# The equilibrium ceiling on titanium from chloride and hydrogen

## Premises and conventions

**Student:** The claim is that thermodynamics caps the fraction of titanium tetrachloride that hydrogen can turn into metal, however fast the surface reaction is. What has to be assumed to put a formula to that cap?

**Lecturer:** We take the reaction

$$\mathrm{TiCl_4(g)+2\,H_2(g)\rightleftharpoons Ti(s)+4\,HCl(g)}\tag{1}$$

under four premises.

1. The system has a uniform temperature $T$ and a total pressure $P$, both held constant. It exchanges heat and expansion work with its surroundings and receives no electrical or other work.
2. The gas is an ideal mixture of uniform composition, made of TiCl₄, H₂, HCl and possibly an inert carrier. No reaction other than (1) takes place, so the system contains no lower chlorides and no hydrides.
3. The titanium is a pure bulk solid whose chemical potential is a function of $T$ alone. Its activity is therefore 1.
4. The feed contains TiCl₄ at partial pressure $P_0$, hydrogen at partial pressure $P_\mathrm{H}$, and no HCl.

A fifth premise, excess hydrogen with small conversion, enters at the step that needs it. We treat a closed portion of feed first and pass to flowing gas afterwards.

**Student:** An equilibrium constant is a pure number, but those pressures have units. Which convention connects them?

**Lecturer:** A capital $P$ is a pressure with its unit. A lower-case $p$ is the same pressure divided by the standard pressure $P^\circ$ = 100 kPa, so that $p_0=P_0/P^\circ$, $p_\mathrm{H}=P_\mathrm{H}/P^\circ$ and $p=P/P^\circ$. The standard state of each gas is the pure ideal gas at $P^\circ$ and $T$, and $R$ is the gas constant. Reaction quantities refer to (1) as written, that is, to one mole of titanium. The conversion $X$ is the fraction of the TiCl₄ fed that has become solid titanium.

## Counting the moles

**Student:** Each TiCl₄ gives four HCl, so I would write $p_\mathrm{HCl}=4p_0X$ at once. Is anything wrong with that?

**Lecturer:** It leaves out the expansion of the gas, since reaction (1) turns three moles of gas into four. Let the portion of feed hold $n_0$ moles of TiCl₄, $rn_0$ of hydrogen and $sn_0$ of carrier. The stoichiometry then fixes every amount.

| Species | In the feed | At conversion $X$ |
|---|---|---|
| TiCl₄ | $n_0$ | $n_0(1-X)$ |
| H₂ | $rn_0$ | $n_0(r-2X)$ |
| HCl | $0$ | $4n_0X$ |
| Carrier | $sn_0$ | $sn_0$ |
| All gas | $n_0(1+r+s)$ | $n_0(1+r+s+X)$ |
| Solid Ti | $0$ | $n_0X$ |

No amount can be negative, so $X$ lies between 0 and $X_\mathrm{max}$, the smaller of 1 and $r/2$. By Dalton's law the hydrogen ratio $r$ and the mole fraction $y$ of TiCl₄ in the feed are

$$r=\frac{p_\mathrm{H}}{p_0},\qquad y=\frac{1}{1+r+s}=\frac{p_0}{p}.$$

The total amount of gas at conversion $X$ is $n_\mathrm{g}=n_0(1+yX)/y$. Each partial pressure is $p_i=p\,n_i/n_\mathrm{g}$, and with $py=p_0$ this gives

$$p_\mathrm{TiCl_4}=\frac{p_0(1-X)}{1+yX},\qquad p_\mathrm{H_2}=\frac{p_\mathrm{H}(1-2X/r)}{1+yX},\qquad p_\mathrm{HCl}=\frac{4p_0X}{1+yX}.\tag{2}$$

Your expression is the third of these with the expansion factor $1+yX$ replaced by 1. In this notation $p_\mathrm{H}$ is the feed value and $p_\mathrm{H_2}$ the value at conversion $X$.

## The Gibbs energy along the reaction

**Student:** I could now quote the law of mass action, but it describes a state of balance. How does it tell us that the states beyond that balance are out of reach?

**Lecturer:** For that we need the Gibbs energy $G$ at every conversion, because under premise 1 the second law says that $G$ of a closed system cannot increase. By premise 2 each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln p_i$, and by premise 3 the solid has $\mu_\mathrm{Ti}=\mu_\mathrm{Ti}^\circ$. Adding amounts times chemical potentials gives

$$G(X)=n_0X\mu_\mathrm{Ti}^\circ+\sum_\mathrm{gases}n_i\left(\mu_i^\circ+RT\ln p_i\right).\tag{3}$$

Differentiate at fixed $T$ and $P$. From the table, $dn_i/dX=n_0\nu_i$, where $\nu_i$ is $-1$ for TiCl₄, $-2$ for H₂, $+4$ for HCl and 0 for the carrier. Hence

$$\frac{dG}{dX}=n_0\left[\mu_\mathrm{Ti}^\circ+\sum_\mathrm{gases}\nu_i\left(\mu_i^\circ+RT\ln p_i\right)\right]+RT\sum_\mathrm{gases}\frac{n_i}{p_i}\frac{dp_i}{dX}.$$

**Student:** The last sum does not appear in the law of mass action. All the partial pressures change with $X$, even that of the carrier, so why may we drop it?

**Lecturer:** It adds up to zero. The ratio $n_i/p_i$ equals $n_\mathrm{g}/p$ for every gas, so it comes outside the sum. What remains is the derivative of $\sum_i p_i=p$, carrier included, and the total pressure is constant.

In the bracket, collect the standard terms into the standard reaction Gibbs energy and define the equilibrium constant from it:

$$\Delta_\mathrm{r}G^\circ=\mu_\mathrm{Ti}^\circ+4\mu_\mathrm{HCl}^\circ-\mu_\mathrm{TiCl_4}^\circ-2\mu_\mathrm{H_2}^\circ,\qquad K=\exp\left(-\frac{\Delta_\mathrm{r}G^\circ}{RT}\right).\tag{4}$$

The logarithms combine into the logarithm of the reaction quotient $Q$, and the slope becomes

$$\frac{dG}{dX}=n_0RT\ln\frac{Q}{K},\qquad Q=\frac{p_\mathrm{HCl}^4}{p_\mathrm{TiCl_4}\,p_\mathrm{H_2}^2}.\tag{5}$$

**Student:** Titanium is the product we want, and it is missing from $Q$. Should a thicker film not push the reaction backwards?

**Lecturer:** By premise 3 its chemical potential does not depend on how much of it there is. The solid contributes the constant $\mu_\mathrm{Ti}^\circ$ to $\Delta_\mathrm{r}G^\circ$, so it is contained in $K$. The dependence of the slope on $X$ comes from the gas.

Now insert (2) into $Q$. The numerator is $256\,p_0^4X^4/(1+yX)^4$, where $256=4^4$. The denominator is $p_0p_\mathrm{H}^2(1-X)(1-2X/r)^2/(1+yX)^3$. One power of $p_0$ and three powers of the expansion factor cancel, leaving

$$Q(X)=\frac{256\,p_0^3}{p_\mathrm{H}^2}\,\frac{X^4}{D(X)},\qquad D(X)=(1-X)\left(1-\frac{2X}{r}\right)^2(1+yX).\tag{6}$$

The three factors of $D$ describe the depletion of the chloride, the depletion of the hydrogen and the expansion of the gas.

## Why equilibrium is a ceiling

**Student:** Setting $Q=K$ gives a polynomial equation of fourth degree in $X$. Could it have several roots in the allowed range, and so several candidate ceilings?

**Lecturer:** Take the logarithmic derivative of (6):

$$\frac{d\ln Q}{dX}=\frac{4}{X}+\frac{1}{1-X}+\frac{4}{r-2X}-\frac{y}{1+yX}.\tag{7}$$

For $0<X<X_\mathrm{max}$ the first three terms are positive. The last has the magnitude $1/(X+1/y)$, which is less than $1/X$, so the first term outweighs it. Thus $Q$ increases strictly with $X$.

As $X\to0$, the factor $X^4$ takes $Q$ to zero. As $X\to X_\mathrm{max}$, one reactant runs out, $D$ goes to zero and $Q$ grows without bound. A continuous, strictly increasing function that runs from zero to infinity takes the value $K$ once. There is therefore a single root $X_\mathrm{eq}$ in the range, defined by

$$Q(X_\mathrm{eq})=K.\tag{8}$$

By (5), $G$ falls for $X<X_\mathrm{eq}$ and rises for $X>X_\mathrm{eq}$, so the root is its minimum.

**Student:** Suppose $\Delta_\mathrm{r}G^\circ$ is large and positive. Then the reaction runs uphill, and I would expect no titanium at all.

**Lecturer:** The quantity $\Delta_\mathrm{r}G^\circ$ is the slope per mole of reaction when $Q=1$. Our feed has no HCl, so it starts at $Q=0$, and the slope (5) tends to minus infinity as $X\to0$. For any finite $\Delta_\mathrm{r}G^\circ$ the first step of the reaction lowers $G$, and $X_\mathrm{eq}$ is positive. A large positive $\Delta_\mathrm{r}G^\circ$ makes $K$ small, and then little HCl is needed to bring $Q$ up to $K$.

**Student:** Here is an objection to the word "ceiling". A little beyond the minimum, $G$ is still lower than it was in the feed. Going from the feed to that state lowers $G$ overall, so why could a fast reaction not overshoot and end there?

**Lecturer:** The second law applies to each interval of time, as well as to the process as a whole. Let $\dot\xi=n_0\,dX/dt$ be the net rate of titanium formation in moles per unit time. By (5), the rate of entropy production is

$$-\frac{1}{T}\frac{dG}{dt}=-R\,\dot\xi\,\ln\frac{Q}{K}\ge0.\tag{9}$$

This is De Donder's inequality for a single reaction. Where $Q>K$ it requires $\dot\xi\le0$. To reach a conversion above $X_\mathrm{eq}$ from $X=0$, the system would have to move forwards through states with $Q>K$, which (9) forbids. Hence $X\le X_\mathrm{eq}$ at all times.

No rate constant and no mechanism entered this argument. A catalyst, which leaves the amounts in the table and the chemical potentials unchanged, leaves the ceiling unchanged too.

**Student:** A deposition reactor is open, though. Fresh gas keeps arriving and the HCl is carried away. Does a result for a closed portion survive that?

**Lecturer:** It does in each of two reactor models, both at constant $T$ and $P$. In plug flow, each slice of gas is uniform and exchanges no gas with its neighbours. The slice leaves its titanium behind on the surface, which does not alter (5), because the chemical potential of the solid is fixed. Its conversion therefore obeys (9) as it travels, and it leaves with $X\le X_\mathrm{eq}$.

In a well-stirred reactor at steady state, the gas has one composition throughout, equal to that of the outlet. The table then holds for molar flows in place of amounts, and (2) gives the composition in contact with the surface. If $\Phi$ is the molar feed rate of TiCl₄, titanium forms at the rate $\dot\xi=\Phi X$. With $X>0$, De Donder's inequality requires $Q\le K$, and because $Q$ is increasing this again means $X\le X_\mathrm{eq}$.

In both models a larger flow brings more chloride per unit time, while the bound on the fraction converted stays the same.

## The small-conversion formula and its error

**Student:** So far the ceiling is the root of an equation. Where does the closed formula come from?

**Lecturer:** Insert (6) into (8) and solve for the factor $X^4$:

$$X_\mathrm{eq}^4=\frac{K\,p_\mathrm{H}^2}{256\,p_0^3}\,D(X_\mathrm{eq}).$$

Call the fourth root of the prefactor $X_\mathrm{c}$. The equilibrium condition then reads

$$X_\mathrm{eq}=X_\mathrm{c}\,D(X_\mathrm{eq})^{1/4}.\tag{10}$$

Now comes premise 5: hydrogen is in excess, $r>2$, and the equilibrium conversion is small, $X_\mathrm{eq}\ll1$. Since $2/r<1$ and $y<1$, each of the quantities $X$, $2X/r$ and $yX$ in $D$ is then small. To leading order $D=1$, and

$$\boxed{X_\mathrm{eq}\simeq X_\mathrm{c}=\left[\frac{K\,p_\mathrm{H}^2}{256\,p_0^3}\right]^{1/4}}\tag{11}$$

The fourth root comes from the four HCl molecules in (1). The cube of $p_0$ is the fourth power supplied by the HCl, divided by the first power supplied by the chloride.

**Student:** That looks circular. You assumed that the conversion is small in order to calculate it. And if the approximation errs on the low side, (11) is no ceiling.

**Lecturer:** Both objections are settled by bounding $D$ without premise 5. For $0<X<X_\mathrm{max}$ we have $(1-X)(1+yX)<(1-X)(1+X)<1$, because $y<1$. The hydrogen factor $(1-2X/r)^2$ is also less than 1. So $D<1$, and (10) gives $X_\mathrm{eq}<X_\mathrm{c}$. The formula errs on the high side for every feed allowed by premise 4.

For a bound from below, use $1+yX>1$ and $(1-2X/r)^2\ge1-4X/r$. Then

$$D(X)>(1-X)\left(1-\frac{4X}{r}\right)>1-cX,\qquad c=1+\frac{4}{r},$$

where the second step drops the positive term $4X^2/r$. Since $X_\mathrm{eq}<X_\mathrm{c}$, it follows that $D(X_\mathrm{eq})>1-cX_\mathrm{c}$. Provided $cX_\mathrm{c}<1$, equation (10) yields

$$X_\mathrm{c}\,(1-cX_\mathrm{c})^{1/4}<X_\mathrm{eq}<X_\mathrm{c}.\tag{12}$$

Both ends of this interval are calculated from $K$ and the feed, so there is no circle. We evaluate $X_\mathrm{c}$, check that $cX_\mathrm{c}\ll1$, and (12) then proves that the true root is close to it. Excess hydrogen keeps $c$ between 1 and 3, so a small $X_\mathrm{c}$ is sufficient.

**Student:** Can we tell how much of the error comes from each of the three factors you discarded?

**Lecturer:** Multiply out $D$ to first order: $D=1-(1+4/r-y)X+O(X^2)$. Taking the fourth root divides the linear coefficient by 4. By (12), $X_\mathrm{eq}$ differs from $X_\mathrm{c}$ in second order, so we may put $X_\mathrm{c}$ in the linear term. At fixed $r$ and $y$, equation (10) becomes

$$X_\mathrm{eq}=X_\mathrm{c}\left[1-\frac14\left(1+\frac4r-y\right)X_\mathrm{c}+O(X_\mathrm{c}^2)\right].\tag{13}$$

In the round bracket, the 1 comes from chloride depletion and the $4/r$ from hydrogen depletion, and both lower the conversion. The term $-y$ comes from the expansion, which dilutes the gas and raises the conversion. As the hydrogen excess grows, $4/r$ and $y$ tend to zero, and the relative correction tends to $-X_\mathrm{c}/4$.

## What the formula implies

**Student:** Formula (11) has two powers of pressure above and three below. If I choose a different standard pressure, that ratio changes. How can a conversion depend on my choice?

**Lecturer:** The constant $K$ changes with it. Restoring the units gives

$$X_\mathrm{c}=\left[\frac{KP^\circ P_\mathrm{H}^2}{256\,P_0^3}\right]^{1/4}.\tag{14}$$

Replace $P^\circ$ by $\lambda P^\circ$. The chemical potentials themselves cannot change, so each gaseous $\mu_i^\circ$ rises by $RT\ln\lambda$. The gas coefficients add up to $4-1-2=1$, so $\Delta_\mathrm{r}G^\circ$ rises by $RT\ln\lambda$ and $K$ becomes $K/\lambda$. The product $KP^\circ$ is unchanged, and so is $X_\mathrm{c}$. The pressures in (11) must therefore be divided by the same standard pressure to which $K$ refers.

**Student:** Then I can beat the ceiling by dilution. Since $X_\mathrm{c}$ varies as $p_0^{-3/4}$, I lower the chloride pressure until the conversion is as high as I like, even above 1.

**Lecturer:** The value of $X_\mathrm{c}$ reaches 1 at $p_0=(Kp_\mathrm{H}^2/256)^{1/3}$, where the condition $cX_\mathrm{c}\ll1$ no longer holds. The root of (8) stays below $X_\mathrm{max}$, and the inequality $X_\mathrm{eq}<X_\mathrm{c}$ stays true.

Within premise 5, dilution does raise the fraction converted, but it lowers the amount of metal obtained from a given amount of gas. To see this, define

$$p_\mathrm{c}=4p_0X_\mathrm{c}=\left(K\,p_0\,p_\mathrm{H}^2\right)^{1/4},\tag{15}$$

which by (2) is the equilibrium HCl pressure to leading order. The ceiling on the moles of titanium per mole of total feed is $yX_\mathrm{c}=p_\mathrm{c}/(4p)$, and it varies as $p_0^{1/4}$ at fixed $p_\mathrm{H}$ and $p$. Divide $p_0$ by 16 and make up the difference with carrier: $X_\mathrm{c}$ is multiplied by 8, while the titanium per mole of feed is halved.

**Student:** More hydrogen helps, since $X_\mathrm{c}$ varies as $p_\mathrm{H}^{1/2}$. Should raising the total pressure not help as well?

**Lecturer:** Quadrupling $p_\mathrm{H}$ at fixed $p_0$ doubles $X_\mathrm{c}$. Compressing a feed of fixed composition raises $p_0$ too. With $p_0=yp$ and $p_\mathrm{H}=ryp$, formula (11) becomes

$$X_\mathrm{c}=\left[\frac{K\,r^2}{256\,y\,p}\right]^{1/4}.\tag{16}$$

The ceiling falls as $p^{-1/4}$. The power of $p$ inside the bracket reflects the one mole of gas that the reaction adds.

**Student:** That leaves the temperature, which acts through an exponential. Does the fourth root weaken that dependence too?

**Lecturer:** It divides the exponent by 4, since $X_\mathrm{c}$ is proportional to $\exp(-\Delta_\mathrm{r}G^\circ/4RT)$. The van 't Hoff equation, $d\ln K/dT=\Delta_\mathrm{r}H^\circ/RT^2$, with $\Delta_\mathrm{r}H^\circ$ the standard reaction enthalpy, gives at fixed feed pressures

$$\frac{d\ln X_\mathrm{c}}{dT}=\frac{\Delta_\mathrm{r}H^\circ}{4RT^2}.\tag{17}$$

If the reaction is endothermic, heating raises the ceiling. A reactor that reaches equilibrium at small conversion and fixed feed then has a deposition rate with the apparent activation energy $\Delta_\mathrm{r}H^\circ/4$, although no kinetic barrier entered the derivation. At fixed temperature, lowering $\Delta_\mathrm{r}G^\circ$ by $4RT\ln2$ doubles $X_\mathrm{c}$, and raising it by that amount halves $X_\mathrm{c}$.

**Student:** How much rests on premises 3 and 4? Suppose that the titanium is not pure, or that the feed already carries some HCl.

**Lecturer:** If the titanium enters a phase in which its activity has a constant value $a$, its chemical potential gains the term $RT\ln a$. Equation (5) then contains $aQ$ in place of $Q$. This amounts to replacing $K$ by $K/a$, which multiplies $X_\mathrm{c}$ by $a^{-1/4}$. Formula (11) is the case $a=1$.

Return to the pure solid, and let the feed carry HCl at the relative pressure $p_\mathrm{in}$. With depletion and expansion dropped as before, the HCl pressure is $p_\mathrm{in}+4p_0X$. The equilibrium condition becomes $(p_\mathrm{in}+4p_0X)^4=Kp_0p_\mathrm{H}^2=p_\mathrm{c}^4$, so

$$X_\mathrm{eq}\simeq X_\mathrm{c}-\frac{p_\mathrm{in}}{4p_0}.\tag{18}$$

The feed itself has $Q/K=(p_\mathrm{in}/p_\mathrm{c})^4$. For $p_\mathrm{in}>p_\mathrm{c}$, inequality (9) therefore forbids deposition from that gas, and any net reaction with titanium already present is etching.

**Student:** A film is specified by its thickness. How does a bound on conversion become a bound on growth rate?

**Lecturer:** In either flow model, with the HCl-free feed, titanium forms at a rate below $\Phi X_\mathrm{c}$. Let the film have the molar volume $V_\mathrm{m}$ and cover an area $A$. The mean growth rate $\bar v$ over that area is greatest when all the titanium lands there, so

$$\bar v<\frac{V_\mathrm{m}\,\Phi\,X_\mathrm{c}}{A}.\tag{19}$$

This inequality, like $X<X_\mathrm{c}$, rests on premises 1 to 4 and the flow model. Premise 5 is what makes $X_\mathrm{c}$ a close estimate of the equilibrium conversion as well as an upper bound.

## Numerical illustration

**Student:** What does this give for thermal deposition at 600 °C with 5 torr of hydrogen?

**Lecturer:** The temperature is $T$ = 873.15 K. Take a feed with 0.1 torr of TiCl₄, no carrier and no HCl. For the standard reaction Gibbs energy at this temperature we use an assumed round value, $\Delta_\mathrm{r}G^\circ$ = 260 kJ/mol. That assumption defines a model system, and the results below are the model's. Equation (4) and the definitions of the feed quantities give the following values.

| Quantity | Value |
|---|---|
| $\Delta_\mathrm{r}G^\circ/RT$ | 35.81 |
| $K$ | 2.79 × 10⁻¹⁶ |
| $p_0$ | 1.33 × 10⁻⁴ |
| $p_\mathrm{H}$ | 0.00667 |
| $r$ | 50 |
| $y$ | 0.0196 |

The bracket in (11) equals 2.05 × 10⁻¹¹. Its fourth root is $X_\mathrm{c}$ = 0.002127, a ceiling of 0.213 percent on the conversion of the chloride.

**Student:** Does premise 5 hold for that feed, and how far does the answer depend on the assumed energy?

**Lecturer:** Here $c$ = 1.08 and $cX_\mathrm{c}$ = 0.00230, which is less than a hundredth. By (12), the root lies below $X_\mathrm{c}$ by a fraction of at most 5.75 × 10⁻⁴, and (13) estimates that fraction as 5.64 × 10⁻⁴. Solving (8) numerically with all factors kept gives $X_\mathrm{eq}$ = 0.002126, lower than $X_\mathrm{c}$ by the fraction 5.64 × 10⁻⁴. As for the assumed energy, it takes a shift of $4RT\ln2$ = 20.1 kJ/mol to change $X_\mathrm{c}$ by a factor of two.

Comparing formula (11) with the full root of (8) as the chloride pressure $P_0$ is varied shows where premise 5 fails; the plot keeps 600 °C, 5 torr of hydrogen and the assumed $\Delta_\mathrm{r}G^\circ$ = 260 kJ/mol fixed, with no carrier. Around our feed of 0.1 torr the two curves are indistinguishable and vary as $P_0^{-3/4}$. On strong dilution they separate: $X_\mathrm{c}$ passes 1 at $P_0$ = 2.7 × 10⁻⁵ torr, while $X_\mathrm{eq}$ stays below $X_\mathrm{c}$ and levels off towards complete conversion.

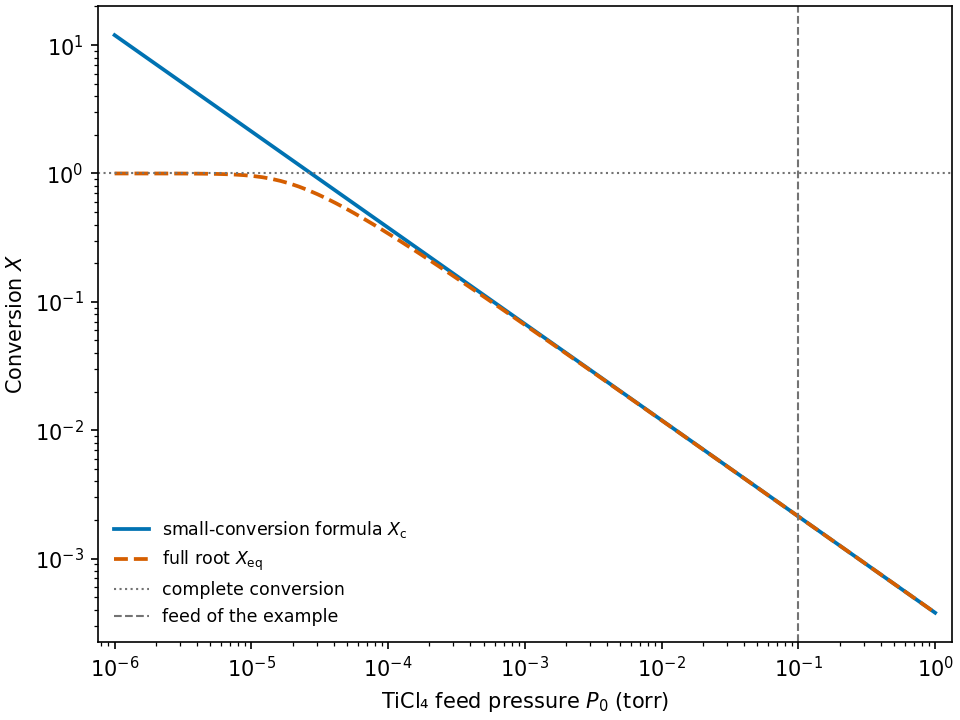

**Student:** And what does that ceiling mean for the HCl level and for the film?

**Lecturer:** By (15), the equilibrium HCl pressure is $p_\mathrm{c}P^\circ$ = 8.51 × 10⁻⁴ torr, or 167 parts per million of the total pressure. More HCl than that in the feed would prevent deposition in the model.

For the film, let the TiCl₄ feed rate be $\Phi$ = 1.0 × 10⁻⁵ mol/s and the wafer diameter 300 mm, so that $A$ = 707 cm². With an assumed molar volume $V_\mathrm{m}$ = 10 cm³/mol, inequality (19) limits the mean growth rate to 0.00301 nm/s. A film of mean thickness 10 nm then takes at least 3300 s in this model, however fast the surface reaction is.